# The gradient of the self-consistent-charge tight-binding energy

The force on an atom is minus the derivative of the total energy with respect to that atom's position. In self-consistent-charge (SCC) tight binding, moving an atom changes the matrix elements. It also changes the orbitals and the atomic charges, which depend on each other and are solved for anew at each geometry. We derive a formula for the energy derivative that contains the converged orbitals and charges at one geometry and none of their derivatives.

## 1. Premises and conventions

**Basis.** Each atom $A$ carries real orbitals $\phi_m$ that move with it, and $A(m)$ denotes the atom that carries orbital $m$. The overlap matrix

$$S_{mn}=\int\phi_m\phi_n\,d^3r$$

is symmetric and is taken to be positive definite. Because the orbitals move with the atoms, $S$ depends on the geometry.

**Notation.** The variable $x$ is one nuclear coordinate, and a superscript $x$ marks the total derivative $d/dx$. Double sums run over all ordered pairs, so both $(m,n)$ and $(n,m)$ occur. For symmetric matrices $X$ and $Y$ this gives $\sum_{mn}X_{mn}Y_{mn}=\mathrm{tr}(XY)$.

**Electrons.** A fixed, even number $N$ of electrons doubly occupies $N/2$ orthonormal molecular orbitals. Their expansion coefficients form the columns of a rectangular matrix $C$. The orthonormality condition and the density matrix $P$ are

$$C^TSC=\mathbf 1,\qquad P=2CC^T. \tag{1}$$

**Charges.** The Mulliken population $q_A$ of atom $A$ and its deviation from the neutral atom are

$$q_A=\sum_{m\in A}\sum_n P_{mn}S_{mn},\qquad \Delta q_A=q_A-Z_A, \tag{2}$$

where $Z_A$ is the fixed number of valence electrons of the neutral atom. A positive $\Delta q_A$ means an excess of electrons, so the electric charge of the atom is $-e\,\Delta q_A$, with $e$ the elementary charge. By Eq. (1) the populations add up to $\mathrm{tr}(PS)=2\,\mathrm{tr}(C^TSC)=N$.

**Energy.** The total energy is defined as

$$E=\sum_{mn}P_{mn}H^0_{mn}+\frac12\sum_{AB}\gamma_{AB}\,\Delta q_A\Delta q_B+E_{\rm rep}. \tag{3}$$

The symmetric matrix $H^0$ is the Hamiltonian for neutral atoms. The symmetric matrix $\gamma$ holds the interaction energies of unit excess populations, on one atom ($A=B$) or on two. The term $E_{\rm rep}$ is a repulsive energy. We take $H^0$, $S$, $\gamma$ and $E_{\rm rep}$ to be given differentiable functions of the geometry that do not depend on $C$.

**Solution.** At each geometry, $C$ makes $E$ stationary under the constraint in Eq. (1). Near the geometry of interest, this solution can be chosen as a differentiable function of $x$.

## 2. The self-consistent equations

### The potential on each atom

Call the second term of Eq. (3) $E_\gamma$. Each $\Delta q_A$ appears in it once as the first factor and once as the second. Since $\gamma$ is symmetric, the two contributions are equal and cancel the factor $1/2$:

$$V_A\equiv\frac{\partial E_\gamma}{\partial\Delta q_A}=\sum_B\gamma_{AB}\,\Delta q_B. \tag{4}$$

Thus $V_A$ is the potential energy that the excess populations create for an electron on atom $A$.

### How the populations change

By Eq. (2), a population changes when $P$ changes and also when $S$ changes. For small symmetric changes $\delta P$ and $\delta S$, the product rule gives

$$\sum_AV_A\,\delta q_A=\sum_{mn}V_{A(m)}\left(S_{mn}\,\delta P_{mn}+P_{mn}\,\delta S_{mn}\right).$$

The bracket is symmetric in $m$ and $n$. Exchanging the two summation labels therefore gives the same sum with $V_{A(n)}$ in place of $V_{A(m)}$. The average of the two forms is

$$\sum_AV_A\,\delta q_A=\sum_{mn}\bar V_{mn}\left(S_{mn}\,\delta P_{mn}+P_{mn}\,\delta S_{mn}\right),\qquad \bar V_{mn}=\tfrac12\left(V_{A(m)}+V_{A(n)}\right). \tag{5}$$

### The SCC Hamiltonian

First hold the geometry fixed, so that $\delta S=0$, and vary the orbitals. Equations (3) to (5) give

$$\delta E=\sum_{mn}H_{mn}\,\delta P_{mn},\qquad H_{mn}=H^0_{mn}+\bar V_{mn}S_{mn}. \tag{6}$$

The matrix $H$ is the SCC Hamiltonian. It depends on the orbitals through the charges in $\bar V$.

To impose orthonormality we introduce a matrix $\Lambda$ of Lagrange multipliers, which is symmetric because the constraint is symmetric. The function to be made stationary is

$$L=E-2\,\mathrm{tr}\left[\Lambda\left(C^TSC-\mathbf 1\right)\right].$$

Inserting $\delta P=2(\delta C\,C^T+C\,\delta C^T)$ into Eq. (6) gives $\delta E=4\,\mathrm{tr}(\delta C^THC)$. The constraint term contributes $-4\,\mathrm{tr}(\delta C^TSC\Lambda)$. Their sum vanishes for every $\delta C$ when

$$HC=SC\Lambda,\qquad \Lambda=C^THC, \tag{7}$$

where the second relation follows from the first on multiplying by $C^T$ from the left.

An orthogonal mixing of the columns of $C$ leaves both the constraint and $P$ unchanged, and it can be chosen to diagonalise $\Lambda$. The columns $c_i$ then satisfy $Hc_i=\varepsilon_iSc_i$, with orbital energies $\varepsilon_i$. The solution is self-consistent: the charges that build $H$ are the charges that its occupied orbitals give through Eq. (2).

## 3. Differentiating the energy

Now let the geometry change, with the solution following it. The product rule applied to Eq. (3), together with Eq. (4) and the constancy of $Z_A$, gives

$$\frac{dE}{dx}=\sum_{mn}P_{mn}H^{0,x}_{mn}+\sum_{mn}P^x_{mn}H^0_{mn}+\sum_AV_A\,q_A^x+\frac12\sum_{AB}\Delta q_A\Delta q_B\,\gamma^x_{AB}+E^x_{\rm rep}. \tag{8}$$

The second and third terms contain the response of the solution, $P^x$ and $q_A^x$. For the third term we use Eq. (5), this time with a changing overlap:

$$\sum_AV_A\,q_A^x=\sum_{mn}\bar V_{mn}S_{mn}P^x_{mn}+\sum_{mn}\bar V_{mn}P_{mn}S^x_{mn}.$$

The first sum on the right joins the second term of Eq. (8). By Eq. (6), their combined coefficient of $P^x_{mn}$ is $H_{mn}$, so

$$\frac{dE}{dx}=\sum_{mn}P_{mn}H^{0,x}_{mn}+\mathrm{tr}(P^xH)+\sum_{mn}\bar V_{mn}P_{mn}S^x_{mn}+\frac12\sum_{AB}\Delta q_A\Delta q_B\,\gamma^x_{AB}+E^x_{\rm rep}. \tag{9}$$

The whole response now sits in the single term $\mathrm{tr}(P^xH)$.

## 4. Eliminating the response

Differentiating $P=2CC^T$ and using the cyclic property of the trace gives

$$\mathrm{tr}(P^xH)=2\,\mathrm{tr}\left[(C^x)^THC+C^THC^x\right].$$

Equation (7) replaces $HC$ by $SC\Lambda$, and its transpose replaces $C^TH$ by $\Lambda C^TS$. This is the step that requires self-consistency, because the $H$ in Eq. (9) is built from the charges of $C$ itself. We obtain

$$\mathrm{tr}(P^xH)=2\,\mathrm{tr}\left\{\Lambda\left[(C^x)^TSC+C^TSC^x\right]\right\}. \tag{10}$$

The square bracket is fixed by orthonormality. Since $C^TSC=\mathbf 1$ holds at every $x$, its derivative vanishes:

$$(C^x)^TSC+C^TSC^x=-C^TS^xC. \tag{11}$$

Substituting Eq. (11) into Eq. (10) removes $C^x$:

$$\mathrm{tr}(P^xH)=-2\,\mathrm{tr}\left(C\Lambda C^TS^x\right)=-\sum_{mn}W_{mn}S^x_{mn}. \tag{12}$$

Here we have defined the energy-weighted density matrix

$$W=2C\Lambda C^T=2\sum_{i\ \rm occupied}\varepsilon_i\,c_ic_i^T=\tfrac12PHP. \tag{13}$$

The second form follows by diagonalising $\Lambda$, and the third by inserting $\Lambda=C^THC$. The energies in $W$ are those of the full SCC Hamiltonian $H$, charge shifts included. Equations (10) to (12) do not require $\Lambda$ to be diagonal, so they also cover degenerate occupied orbitals.

## 5. The gradient

Inserting Eq. (12) into Eq. (9) and collecting the two terms in $S^x$ gives the result:

$$\boxed{\begin{aligned}\frac{dE}{dx}={}&\sum_{mn}P_{mn}H^{0,x}_{mn}-\sum_{mn}\left[W_{mn}-\tfrac12P_{mn}\left(V_{A(m)}+V_{A(n)}\right)\right]S^x_{mn}\\&+\frac12\sum_{AB}\Delta q_A\Delta q_B\,\gamma^x_{AB}+E^x_{\rm rep}.\end{aligned}} \tag{14}$$

The force along $x$ is $-dE/dx$. Its five contributions have the following origins.

1. The **Hamiltonian term**, with $H^{0,x}$, comes from the change of the neutral-atom matrix elements at fixed $P$.
2. The **orthonormality term**, with $W$, is the Pulay term. It comes from the change of coefficients needed to keep the orbitals orthonormal in a moving basis.
3. The **Mulliken term**, with $P$ and $V$, comes from the change of the populations with $S$ at fixed $P$.
4. The **charge-interaction term**, with $\gamma^x$, comes from the change of the interaction at fixed charges.
5. The **repulsive term** is the derivative of a given function of the geometry.

Equation (14) contains neither $P^x$ nor $q_A^x$. One self-consistent solution supplies $P$, $W$, $\Delta q_A$ and $V_A$ for every nuclear coordinate, and the remaining factors are derivatives of the given functions.

The formula holds under the premises of Section 1: real orbitals with fixed double occupation, Mulliken populations, a matrix $\gamma$ that does not depend on the charges, and a differentiable self-consistent solution. The sign of the Mulliken term belongs to the convention $\Delta q_A=q_A-Z_A$. With the opposite convention, $V_A$ changes sign and the square bracket is written with a plus sign.

## 6. Two consequences

### A uniform potential shift produces no force

Add the same constant $g$ to every element $\gamma_{AB}$. The energy changes by $\tfrac12g(\Delta N)^2$, where $\Delta N=\sum_A\Delta q_A$ is the fixed total excess of electrons. This change depends on neither the orbitals nor the geometry, so $P$ and the gradient must stay the same.

In Eq. (14), every $V_A$ rises by $\lambda=g\,\Delta N$, and Eq. (6) turns $H$ into $H+\lambda S$. Equation (1) gives $PSP=2P$, so Eq. (13) turns $W$ into $W+\lambda P$. The second part of the square bracket also rises by $\lambda P_{mn}$, and the bracket is unchanged. A formula without the Mulliken term would instead change by $-\lambda\,\mathrm{tr}(PS^x)$.

### Two-centre models give pair forces

Add the premise that the on-site blocks of $H^0$ and $S$ and the elements $\gamma_{AA}$ are constants. Let the elements between atoms $A$ and $B$ be functions of the separation vector $\mathbf R_A-\mathbf R_B$, and let $E_{\rm rep}$ be a sum of pair terms $v_{AB}$ of that vector.

Moving atom $A$ then changes the elements that link it to other atoms. Each such element occurs twice in the double sums of Eq. (14), so

$$\nabla_AE=\sum_{B\ne A}\mathbf G_{AB},$$

$$\begin{aligned}\mathbf G_{AB}={}&2\sum_{m\in A}\sum_{n\in B}\left\{P_{mn}\nabla_AH^0_{mn}-\left[W_{mn}-\tfrac12P_{mn}(V_A+V_B)\right]\nabla_AS_{mn}\right\}\\&+\Delta q_A\Delta q_B\,\nabla_A\gamma_{AB}+\nabla_Av_{AB}.\end{aligned} \tag{15}$$

For a function of $\mathbf R_A-\mathbf R_B$ we have $\nabla_B=-\nabla_A$. Hence $\mathbf G_{BA}=-\mathbf G_{AB}$, and the forces on all atoms add up to zero.

## 7. Illustration: a two-orbital model of a Si–H bond

### The model

We reduce one bond of a hydrogen-terminated silicon surface to two normalised orbitals and two electrons. Orbital 1 is a silicon hybrid directed at the hydrogen atom, orbital 2 is the hydrogen 1s orbital, and $Z_1=Z_2=1$. The coordinate is the bond length $R$, and a prime denotes $d/dR$. All functional forms and parameters below are assumed, so the results are those of the model.

The diagonal elements are constants, $H^0_{mm}=\alpha_m$ and $\gamma_{AA}=U_A$. The distance-dependent quantities are

$$S_{12}=s=s_0\,e^{-(R-R_0)/\ell_s},\qquad H^0_{12}=t=-t_0\,e^{-(R-R_0)/\ell_t},\qquad E_{\rm rep}=v_0\,e^{-(R-R_0)/\ell_v},$$

$$\gamma_{12}=\frac{\kappa}{\sqrt{R^2+a^2}},\qquad \kappa=\frac{e^2}{4\pi\epsilon_0},\qquad a=\frac\kappa2\left(\frac1{U_1}+\frac1{U_2}\right),$$

where $\epsilon_0$ is the vacuum permittivity.

| Assumed parameter | Value |
|---|---|
| Reference length $R_0$ | 1.5 Å |
| On-site energies $\alpha_1$, $\alpha_2$ | −4 eV, −8 eV |
| On-site interactions $U_1$, $U_2$ | 7 eV, 11 eV |
| Overlap $s_0$, decay length $\ell_s$ | 0.4, 1 Å |
| Coupling $t_0$, decay length $\ell_t$ | 5 eV, 0.8 Å |
| Repulsion $v_0$, decay length $\ell_v$ | 1 eV, 0.3 Å |

### The self-consistent solution

Let $\eta=\Delta q_2=-\Delta q_1$ be the electron population transferred to hydrogen. Equation (4) gives $V_1=-(U_1-\gamma_{12})\eta$ and $V_2=(U_2-\gamma_{12})\eta$. With $\bar h=\tfrac12(\alpha_1+\alpha_2+V_1+V_2)$, Eq. (6) becomes

$$H=\bar h\,S+M,\qquad M=\begin{pmatrix}D&\beta\\ \beta&-D\end{pmatrix},$$

$$\beta=t-\tfrac12s(\alpha_1+\alpha_2),\qquad D=\tfrac12(\alpha_1-\alpha_2-J\eta),\qquad J=U_1+U_2-2\gamma_{12}.$$

Writing the orbital energy as $\varepsilon=\bar h+y$ gives the secular equation $y^2-D^2=(\beta-sy)^2$. The two electrons occupy its lower root,

$$y=-\frac{\beta s+Q}{1-s^2},\qquad Q=\sqrt{\beta^2+(1-s^2)D^2}.$$

For the normalised eigenvector $c$ we have $y=c^TMc$. At fixed $S$, a change of $M$ gives $\delta y=c^T\delta M\,c$, because the terms in $\delta c$ add up to $y\,\delta(c^TSc)=0$. Therefore $\partial y/\partial D=\tfrac12(P_{11}-P_{22})=-\eta$ and $\partial y/\partial\beta=P_{12}$. Carrying out the two derivatives gives

$$\eta=\frac DQ,\qquad P_{12}=-\frac{s+\beta/Q}{1-s^2}. \tag{16}$$

The first relation is the self-consistency condition, since $D$ depends on $\eta$. The function $\eta-D/Q$ has the slope $1+J\beta^2/(2Q^3)$, which exceeds 1 for $J>0$ and $\beta\neq0$. Its root is then unique and, by the implicit function theorem, differentiable in $R$, as Section 1 requires.

Equation (2) gives the diagonal elements $P_{11}=1-\eta-sP_{12}$ and $P_{22}=1+\eta-sP_{12}$. With these, Eq. (3) becomes

$$E=\alpha_1+\alpha_2-(\alpha_1-\alpha_2)\eta+2\beta P_{12}+\tfrac12J\eta^2+E_{\rm rep}. \tag{17}$$

At $R=R_0$ the parameters give $\gamma_{12}$ = 6.387 eV, $J$ = 5.226 eV and $\beta$ = −2.600 eV. Solving Eq. (16) gives $\eta$ = 0.3719 and $P_{12}$ = 0.6430. The potentials are $V_1$ = -0.228 eV and $V_2$ = 1.715 eV, and the orbital energy is $\varepsilon$ = -7.311 eV.

### The gradient and its check

With one occupied orbital, $W=\varepsilon P$. Equation (14) reduces to

$$E'=2P_{12}\,t'-2\varepsilon P_{12}\,s'+P_{12}(V_1+V_2)\,s'-\eta^2\gamma_{12}'+E_{\rm rep}', \tag{18}$$

with $t'=-t/\ell_t$, $s'=-s/\ell_s$, $E'_{\rm rep}=-E_{\rm rep}/\ell_v$ and $\gamma_{12}'=-\kappa R/(R^2+a^2)^{3/2}$. At $R_0$ the terms are as follows.

| Term | Expression | Value (eV/Å) |
|---|---|---|
| Hamiltonian | $2P_{12}t'$ | 8.0377 |
| Orthonormality | $-2\varepsilon P_{12}s'$ | -3.7606 |
| Mulliken | $P_{12}(V_1+V_2)s'$ | -0.3826 |
| Charge interaction | $-\eta^2\gamma_{12}'$ | 0.2606 |
| Repulsive | $E'_{\rm rep}$ | -3.3333 |
| **Sum** | $E'$ | **0.8218** |

For a check that does not use Eq. (18), we solve Eq. (16) again at $R_0\pm\Delta R$, with $\Delta R$ = 0.001 Å, and evaluate Eq. (17).

| Bond length | $\eta$ | $E$ (eV) |
|---|---|---|
| $R_0-\Delta R$ | 0.371713 | -15.4706082 |
| $R_0+\Delta R$ | 0.371991 | -15.4689646 |

The energy difference divided by $2\Delta R$ is 0.8218 eV/Å, in agreement with the sum of the five terms.

The same two solutions show that the charge does respond to the displacement, at a rate $\eta'$ = 0.139 per Å. Their density matrices give $\mathrm{tr}(P'H)$ = -3.761 eV/Å, which reproduces the orthonormality term as Eq. (12) requires. Equation (18) accounts for this response without computing it.

Dropping the Mulliken term would give 1.20 eV/Å, a gradient too large by 47 percent. With all five terms, the force on the model's hydrogen atom is −0.822 eV/Å along the direction of increasing $R$, so it pulls the hydrogen toward the silicon atom.

The zero of the gradient, which marks the model's equilibrium bond length, moves to a shorter distance when the Mulliken term is dropped. The plot shows $E'$ against $R$ with and without this term, and the term itself, with the charges solved anew at each length and all assumed parameters held fixed. The Mulliken term is negative over the whole range, so the incomplete gradient lies above the full one and misses the finite-difference value at $R_0$ = 1.5 Å.

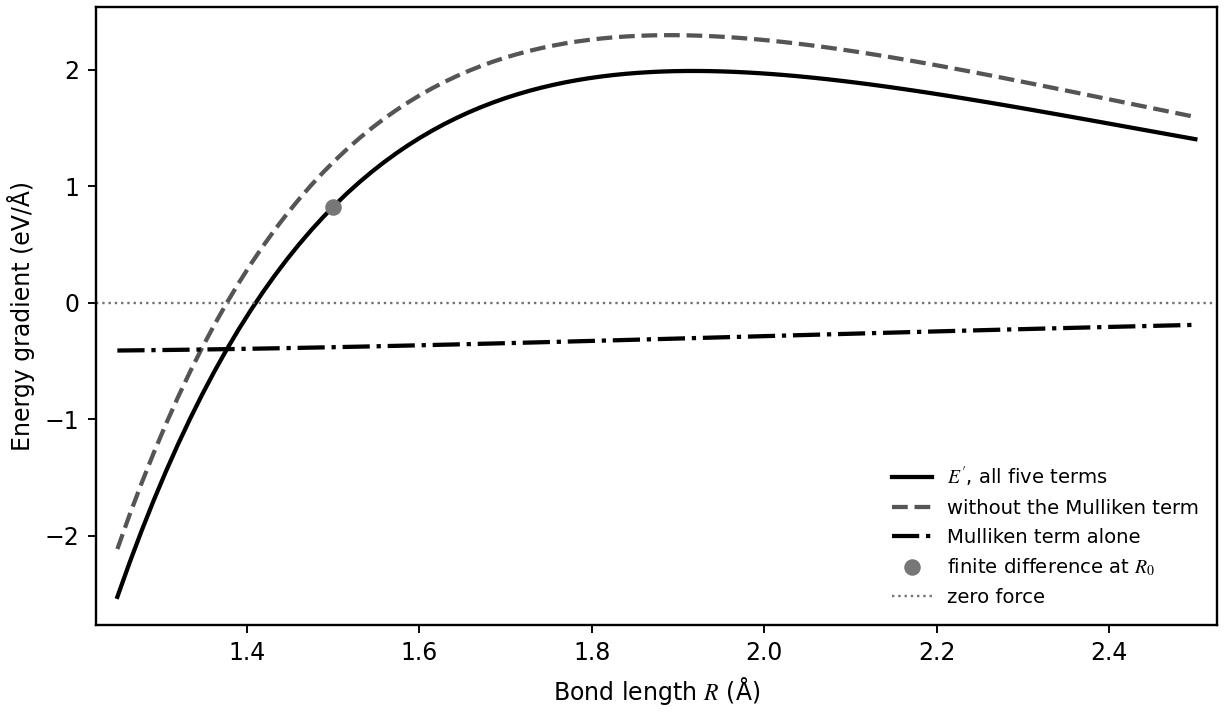

